Response of the Li⁺–Li⁺ dispersion coefficient to changes in the ions

Question

Two ions in spherical ground states have their nuclei fixed at a separation R, and their charge clouds do not overlap. Their non-retarded dispersion energy, −C₆/R⁶, is the second-order dipole–dipole term in which both ions are excited. Atomic units are used: energies are in hartree (Eₕ), lengths in bohr (a₀) and C₆ in Eₕa₀⁶.

Model Li⁺ as N = 2 independent electrons in the 1s orbital of the potential −ζ/r, which also determines the excited states. Here ζ = Z − σ, with nuclear charge Z = 3 and an assumed screening constant σ = 0.3125. All numbers below belong to this model.

Bound C₆ by oscillator-strength sums. Then predict, by reasoning and by calculation, the sign and size of the effect of each separate change, made in both ions:

(a) Z is raised to 4 (Be²⁺) at fixed σ.
(b) One electron is removed (Li²⁺), and the screening with it.
(c) σ is lowered to an assumed 0.3.
(d) The Coulomb potential is replaced by an isotropic harmonic well of the same polarizability.

Solution

The bounds

Let x, y, z be the electron coordinates summed over one ion and measured from its nucleus. With excitation energies ωₙ > 0 and oscillator strengths fₙ = 2ωₙ|⟨n|z|0⟩|², define S(k) = Σ fₙωₙᵏ, continuum included. The static polarizability is α = S(−2), and the Thomas–Reiche–Kuhn rule gives S(0) = N.

With z along the pair axis, ions 1 and 2 are coupled by (x₁x₂ + y₁y₂ − 2z₁z₂)/R³. For spherical ions the cross terms vanish in second order and the three squares contribute as 1 : 1 : 4, so

C₆ = (3/2) Σₘₙ fₘfₙ/[ωₘωₙ(ωₘ + ωₙ)].  (1)

No term is negative. Inserting 1/(ωₘ + ωₙ) ≤ (1/ωₘ + 1/ωₙ)/4 factorizes the sum and gives an upper bound U.

For a lower bound L, take the weights pₙ = fₙ/(αωₙ²), which sum to one, and put t = 1/ωₘ + 1/ωₙ. Equation (1) is (3/2)α² times the mean of 1/t with weights pₘpₙ. The mean of t is 2S(−3)/α. Since 1/t is convex, Jensen's inequality makes the mean of 1/t at least α/[2S(−3)]. Hence

L = (3/4)S(−2)³/S(−3) ≤ C₆ ≤ (3/4)S(−1)S(−2) = U.  (2)

The reference pair

For hydrogen, with Hamiltonian H, ground state ψ = exp(−r)/√π and energy E₀, the function χ = (1 + r/2)zψ solves (H − E₀)χ = zψ. Closure then gives

S(−1) = 2⟨zψ|zψ⟩ = 2,
S(−2) = 2⟨zψ|χ⟩ = 9/2,
S(−3) = 2⟨χ|χ⟩ = 43/4.

A charge ζ multiplies energies by ζ² and lengths by 1/ζ, leaving each fₙ unchanged. The strengths of independent electrons add, so S(k) is Nζ²ᵏ times its hydrogen value. Equations (1) and (2) become

C₆ ∝ N²/ζ⁶,  L = 6.36 N²/ζ⁶,  U = 6.75 N²/ζ⁶,  U/L = 86/81.  (3)

For Li⁺, ζ = 2.6875 and α = 0.173 a₀³, and

0.0675 ≤ C₆ ≤ 0.0717.

As a check, Eq. (1) evaluated with excited states obtained by diagonalizing the one-electron Hamiltonian in the functions z rʲ exp(−ζr), j = 0, 1, 2, gives 0.0690, inside this interval. Primes below mark the changed pair.

(a) Higher nuclear charge

Reasoning: the factor α² falls as ζ⁻⁸, while the mean of 1/t rises as ζ². The loss of polarizability wins, and C₆ decreases.

Calculation: ζ′ = 3.6875, so C₆′/C₆ = (ζ/ζ′)⁶ = 0.150, a fall of 85.0 %. The new bounds are 0.0101 ≤ C₆′ ≤ 0.0107, wholly below the reference interval.

(b) One electron removed

Reasoning: halving the oscillator strength of each partner divides C₆ by four. The loss of screening binds the remaining electron more tightly, so the ratio must be below 1/4.

Calculation: N′ = 1 and ζ′ = 3, so C₆′/C₆ = (1/4)(ζ/ζ′)⁶ = 0.129, a fall of 87.1 %. The new bounds are 0.00872 ≤ C₆′ ≤ 0.00926.

(c) Slightly weaker screening

Reasoning: ζ rises, so C₆ falls. To first order, Eq. (3) gives δC₆/C₆ = −6 δζ/ζ.

Calculation: ζ rises by 0.465 %, which predicts a fall of 2.79 %. The full sixth power gives a fall of 2.75 %. The new bounds, 0.0656 ≤ C₆′ ≤ 0.0697, overlap the reference interval, so the sign follows here from the scaling of Eq. (1). The intervals separate when U′ < L, that is, when (ζ′/ζ)⁶ > 86/81. This requires ζ to rise by more than 1.00 %.

The condition U′ < L can be read from the plot, which shows both bounds and the diagonalization value of Eq. (1), each scaled by (ζ/ζ′)⁶, against the rise in ζ from 2.6875 at fixed N = 2. All three fall for any rise, but in case (c), at 0.465 %, U′ still lies above the reference lower bound L. Only beyond their crossing at 1.00 % do the bounds alone prove that C₆ has decreased.

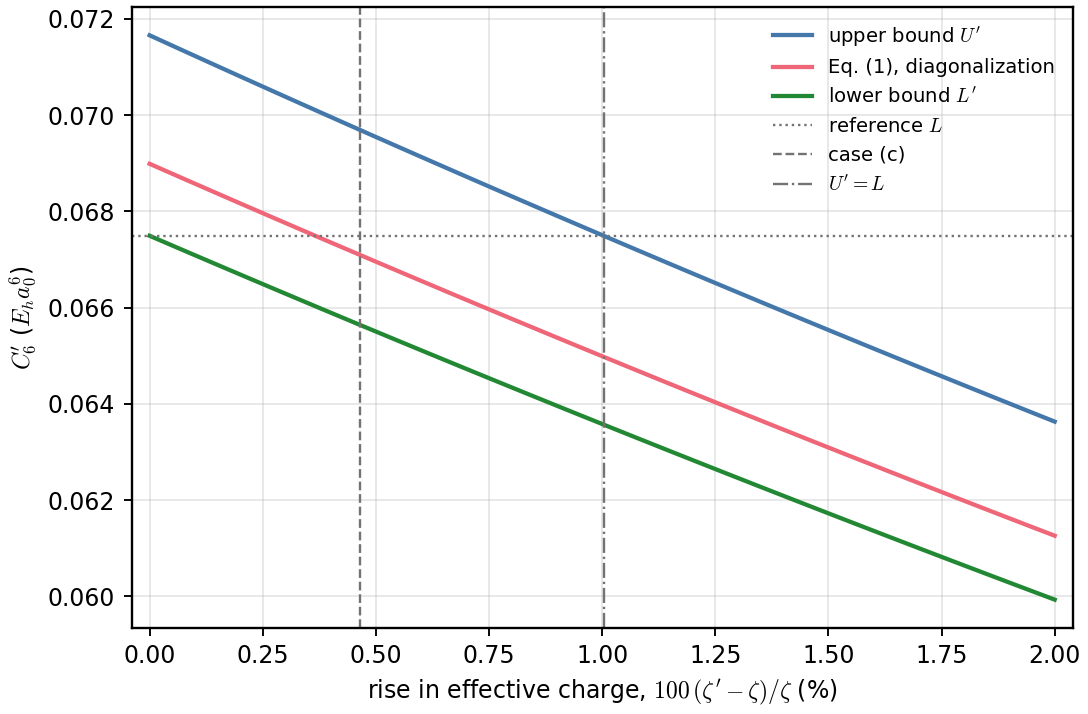

(d) Harmonic well at equal polarizability

Reasoning: S(0) and S(−2) are both unchanged. The Cauchy–Schwarz inequality gives S(−1)² ≤ S(0)S(−2), with equality when all the strength lies at one frequency. The harmonic well meets this condition and the Coulomb potential does not, so U rises. For one frequency ω₀ we have S(k) = Nω₀ᵏ, and the two bounds in Eq. (2) coincide. Thus C₆′ = U′ > U ≥ C₆, and the coefficient increases.

Calculation: ω₀ = √(N/α) = 3.40 Eₕ, and

C₆′ = (3/4)α²ω₀ = 0.0760.

The ratio C₆′/C₆ lies between C₆′/U = 3/(2√2) and C₆′/L = (86/81) × 3/(2√2). At unchanged polarizability and electron number, C₆ therefore rises by at least 6.1 % and at most 12.6 %.